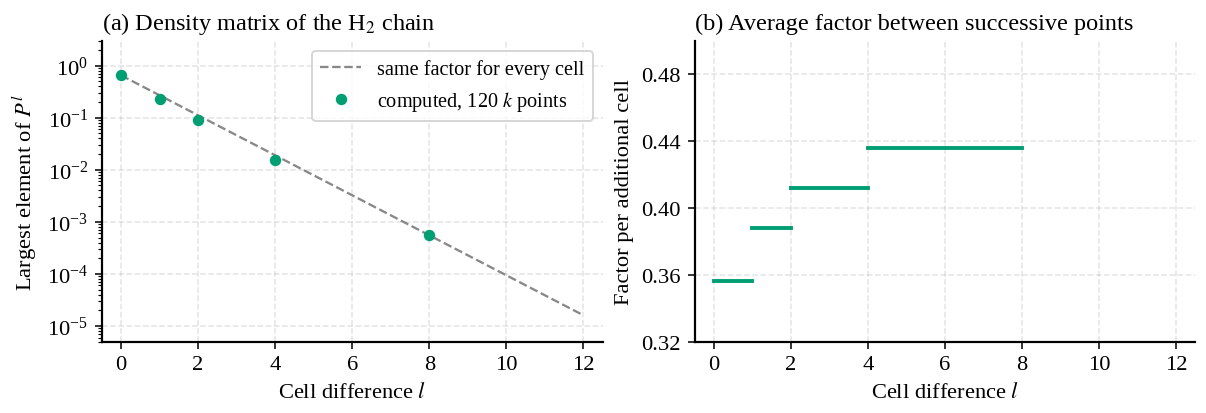

> *The points stop at $l=8$. How large is the density matrix at $l=12$, and would I lose much exchange energy by cutting it off before then?*

You can get both from the plot. $P^l$ links atomic functions that sit $l$ cells apart, here in an infinite chain of H₂ units treated with Hartree–Fock in a minimal basis.

**Step 1: choose the factor.** The dashed line in (a) is drawn through the first and last points, and the points between them lie below it. So the decay is steep at first and then eases. Panel (b) shows this as a staircase. To go beyond $l=8$, use the rightmost bar, which describes the most distant cells. Call its height $f$.

**Step 2: extend by four cells.** The last point in (a) is at about $5.5\times10^{-4}$, so

$$P^{12}_{\max}\approx 5.5\times10^{-4}\,f^4\approx 2.0\times10^{-5}.$$

**Step 3: test the assumption.** The bars are still rising. Add one more step, as high as the last one, to $f$ and repeat the sum: you get about $2.5\times10^{-5}$. I'd quote 2 to $2.5\times10^{-5}$. The dashed line gives a lower value at $l=12$ because its factor includes the steep start.

**Step 4: turn it into exchange energy.** The exchange energy contains the density matrix *squared*, divided by the distance between the electrons. From $l=8$ to $l=12$ the element itself shrinks to about 0.036 of its value, but the exchange contribution shrinks to roughly

$$0.036^2\times\frac{8}{12}\approx 9\times10^{-4}.$$

That is about a thousandfold drop in four cells. So if the contribution at $l=8$ is already below your energy tolerance, you can stop well before $l=12$. If you need the density matrix itself to a given accuracy, set the cutoff from $P^l$, which falls far more slowly.